# How the best two-solvent blend for a resist responds to change

Two solvents each fail to dissolve a resist, yet a blend of them succeeds. In which direction, and by how much, do the best mixing ratio and the range of working ratios move when the resist, one solvent or the purity of the bath changes?

## Premises

Each material is a point $(2\delta_D,\ \delta_P,\ \delta_H)$ built from its dispersion, polar and hydrogen-bonding Hansen parameters. Vector components are numbered 1, 2, 3 in that order. Hansen parameters and distances are in MPa$^{1/2}$ throughout. The results rest on three premises:

- Volumes add, and a blend lies at the volume-weighted mean of its components. With solvent points $\mathbf A$ and $\mathbf B$ and a volume fraction $f$ of B, the blend is $\mathbf M=(1-f)\mathbf A+f\mathbf B$.
- The resist has a point $\mathbf P$ and an interaction radius $R$, both independent of the bath.
- The resist is predicted to dissolve when $D=|\mathbf P-\mathbf M|<R$. The best blend is the one with the smallest $D$.

## The optimum and the window

Put $\mathbf u=\mathbf B-\mathbf A$, $L=|\mathbf u|$ and $\mathbf p=\mathbf P-\mathbf A$. Split $\mathbf p$ into a part along the line of blends and a part $\mathbf n$ normal to it:

$$\mathbf p=f_0\mathbf u+\mathbf n,\qquad f_0=\frac{(\mathbf P-\mathbf A)\cdot(\mathbf B-\mathbf A)}{|\mathbf B-\mathbf A|^2},\qquad \mathbf n\cdot\mathbf u=0. \tag{1}$$

Call $h=|\mathbf n|$ the miss distance. Since $\mathbf P-\mathbf M=\mathbf n+(f_0-f)\mathbf u$,

$$D^2=h^2+L^2(f-f_0)^2. \tag{2}$$

This parabola has its minimum at $f_0$, so the best fraction $f^*$ is $f_0$ clipped to $[0,1]$.

If both solvents are poor, $D>R$ at both ends. A dissolving blend then exists if and only if $0<f_0<1$ and $h<R$. In that case $f^*=f_0$, and solving $D=R$ gives a window from $f_0-W/2$ to $f_0+W/2$, of width

$$W=\frac{2\sqrt{R^2-h^2}}{L}. \tag{3}$$

## The model system

Take an aromatic solvent A, a carbonate solvent B and a styrenic resist. The coordinates below and the radius $R=7$ are assumed round values. The results belong to this model and are not data on propylene carbonate or polystyrene.

| Model component | $\delta_D$ | $\delta_P$ | $\delta_H$ |
|---|---|---|---|
| Aromatic solvent A | 18 | 1 | 2 |
| Carbonate solvent B | 20 | 18 | 4 |
| Resist P | 21 | 7 | 4 |
| Contaminant C (change 5) | 15 | 15 | 40 |

The solvents lie at distances 8.72 and 11.2 from the resist, so both are poor. Equation (1) gives $f^*=0.421$, $L=17.6$, $h=4.62$ and

$$\mathbf u=(4,\ 17,\ 2),\qquad \mathbf n=(4.32,\ -1.15,\ 1.16).$$

The window has width $W=0.599$. The line of blends runs mainly along the polar axis, while the miss points mainly along the dispersion axis. The polar component $n_2$ is negative.

## Rules for small changes

Let the points move. At fixed $f=f_0$ the blend moves by $d\mathbf M=(1-f_0)\,d\mathbf A+f_0\,d\mathbf B$, and the normal vector changes by

$$d\mathbf n=d\mathbf P-d\mathbf M-\mathbf u\,df_0.$$

Keeping $\mathbf n\cdot\mathbf u=0$ requires $\mathbf u\cdot d\mathbf n+\mathbf n\cdot d\mathbf u=0$. Together with $h\,dh=\mathbf n\cdot d\mathbf n$, this gives

$$df_0=\frac{\mathbf u\cdot(d\mathbf P-d\mathbf M)+\mathbf n\cdot d\mathbf u}{L^2},\qquad h\,dh=\mathbf n\cdot(d\mathbf P-d\mathbf M). \tag{4}$$

The logarithmic derivative of equation (3) is

$$\frac{dW}{W}=\frac{R\,dR-h\,dh}{R^2-h^2}-\frac{dL}{L}. \tag{5}$$

Moving the resist along $\mathbf u$ therefore shifts the recipe, and moving it along $\mathbf n$ narrows the window.

## Five changes, by reasoning

Each change starts from the baseline.

**1. The radius falls by 1.** The radius does not enter equation (1), so $f^*$ and $h$ stay fixed. The window narrows about its centre and would close at $R=h$.

**2. The resist's $\delta_P$ rises by 2.** For a step $s$ along the polar axis, $df_0=u_2s/L^2>0$: the more polar resist needs more carbonate. Because $h\,dh=n_2s<0$, the resist also approaches the line, and the window widens.

**3. The resist's $\delta_D$ rises by 1.** The first coordinate is $2\delta_D$, so the point moves by the same length $s$ as in change 2. Now $df_0=u_1s/L^2$ is positive but smaller, by the factor $u_1/u_2=0.235$. The step lies mainly along $\mathbf n$, so $h\,dh=n_1s>0$ and the window narrows.

**4. Solvent B is replaced by one whose $\delta_P$ is higher by 2.** For a step $s$, equation (4) gives $df_0=(n_2-f_0u_2)s/L^2$. Both terms are negative, so less B is needed. The line swings away from the resist, since $h\,dh=-f_0n_2s>0$, and the segment lengthens, since $dL/L=u_2s/L^2>0$. Both effects narrow the window.

**5. The bath takes up a volume fraction $c=0.1$ of the contaminant C.** Let $f$ now mean the share of B in the A-plus-B portion. Both endpoints move toward $\mathbf C$:

$$\mathbf A'=(1-c)\mathbf A+c\,\mathbf C,\qquad \mathbf B'=(1-c)\mathbf B+c\,\mathbf C.$$

Put $\mathbf q=\mathbf C-\mathbf A$ and $g=\mathbf q\cdot\mathbf u/L^2$. Then $d\mathbf M=c(\mathbf q-f_0\mathbf u)$ and $d\mathbf u=-c\,\mathbf u$, so

$$df_0=-c(g-f_0),\qquad h\,dh=-c\,\mathbf n\cdot\mathbf q,\qquad dL/L=-c.$$

Here $g=0.939$ exceeds $f_0$. The contaminant pulls the bath toward the B end, and less B is needed. With $\mathbf n\cdot\mathbf q=1.99$ MPa positive, first order predicts a wider window.

## The same changes, by calculation

The first-order columns use equations (4) and (5). The full columns and the windows come from equations (1) and (3) with the changed inputs. Every window lies inside $0<f<1$, so both end liquids remain poor and no clipping occurs.

| Change | $\Delta f^*$, first order | $\Delta f^*$, full | $h$ | Window in $f$ | $\Delta W/W$, first order (%) | $\Delta W/W$, full (%) |
|---|---|---|---|---|---|---|
| Baseline | 0 | 0 | 4.62 | 0.121 to 0.720 | 0 | 0 |
| 1. Radius | 0 | 0 | 4.62 | 0.203 to 0.639 | -25.3 | -27.2 |
| 2. Resist $\delta_P$ | 0.110 | 0.110 | 4.12 | 0.209 to 0.853 | 8.3 | 7.6 |
| 3. Resist $\delta_D$ | 0.026 | 0.026 | 6.51 | 0.300 to 0.593 | -31.2 | -51.1 |
| 4. Solvent B | -0.054 | -0.048 | 4.80 | 0.112 to 0.634 | -14.5 | -12.9 |
| 5. Contaminant | -0.052 | -0.058 | 5.91 | 0.126 to 0.600 | 10.7 | -20.8 |

The predicted signs hold for changes 1 to 4. In changes 2 and 3 the two values of $\Delta f^*$ coincide because $f_0$ is linear in $\mathbf P$.

In change 5 the window narrows, against the first-order prediction. To see why, let $\mathbf q_\perp=\mathbf q-g\mathbf u$ and $Q=|\mathbf q_\perp|^2$. The contaminated bath has $\mathbf p'=\mathbf p-c\,\mathbf q$ and $\mathbf u'=(1-c)\mathbf u$, so $\mathbf n'=\mathbf n-c\,\mathbf q_\perp$ and

$$f_0'=\frac{f_0-cg}{1-c},\qquad h'^2=h^2-2c\,\mathbf n\cdot\mathbf q+c^2Q. \tag{6}$$

The sideways pull $\mathbf q_\perp$ is long and nearly perpendicular to $\mathbf n$, so it adds to the miss distance mainly in quadrature. The quadratic term in equation (6) adds 14.0 MPa to $h^2$, while the linear term removes 0.399 MPa.

Write $S=R^2-h^2$. The window regains its original width when $R^2-h'^2=(1-c)^2S$, and it closes when $h'=R$. The positive roots are

$$c_{\rm equal}=\frac{2(S+\mathbf n\cdot\mathbf q)}{Q+S},\qquad c_{\rm close}=\frac{\mathbf n\cdot\mathbf q+\sqrt{(\mathbf n\cdot\mathbf q)^2+QS}}{Q}.$$

The model window is thus wider than the baseline below 4.15 % contaminant, narrower above it, and absent from 14.2 % on.

The window widens only slightly before it falls back through the baseline width of 0.599 at $c_{\rm equal}$ and drops steeply to zero at $c_{\rm close}$, while the first-order line keeps rising. The curves show $W$ against the contaminant fraction $c$, from equations (3) and (6) in full and from equation (5) to first order, with the resist point and the radius $R=7$ held fixed.

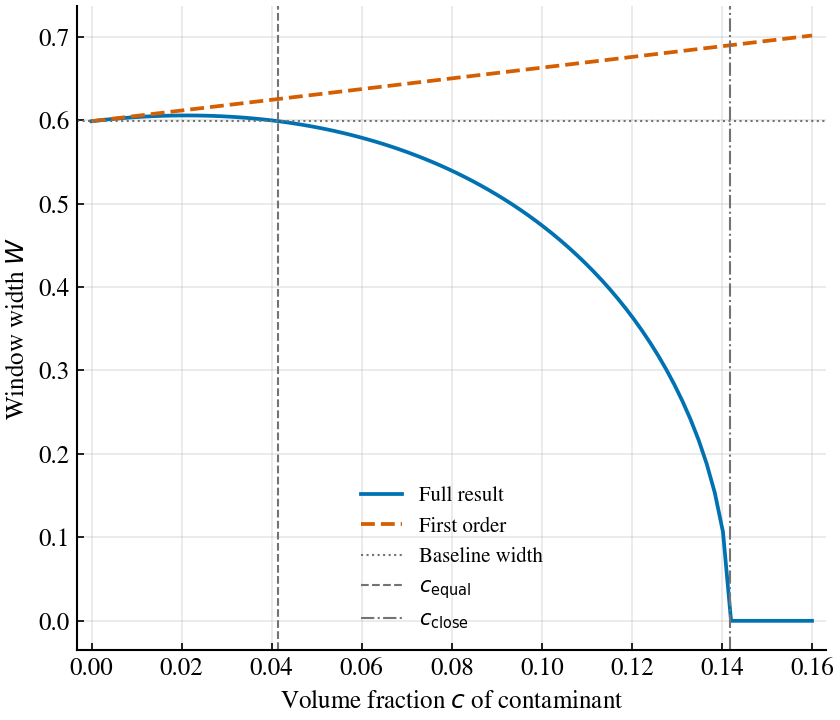

## Consequences for the recipe

Any fraction between 0.300 and 0.593, including the baseline optimum, meets the dissolution criterion under each of the five changes taken singly. Change 3 sets both limits, although it moves the optimum less than changes 2, 4 and 5 do.

Changes 1 and 3 together give a miss distance of 6.51 against a radius of 6. By equation (2), $D\ge h$ for every $f$, so no mixing ratio of A and B then dissolves the model resist. Restoring a window requires a change of solvents that moves the line of blends closer to $\mathbf P$.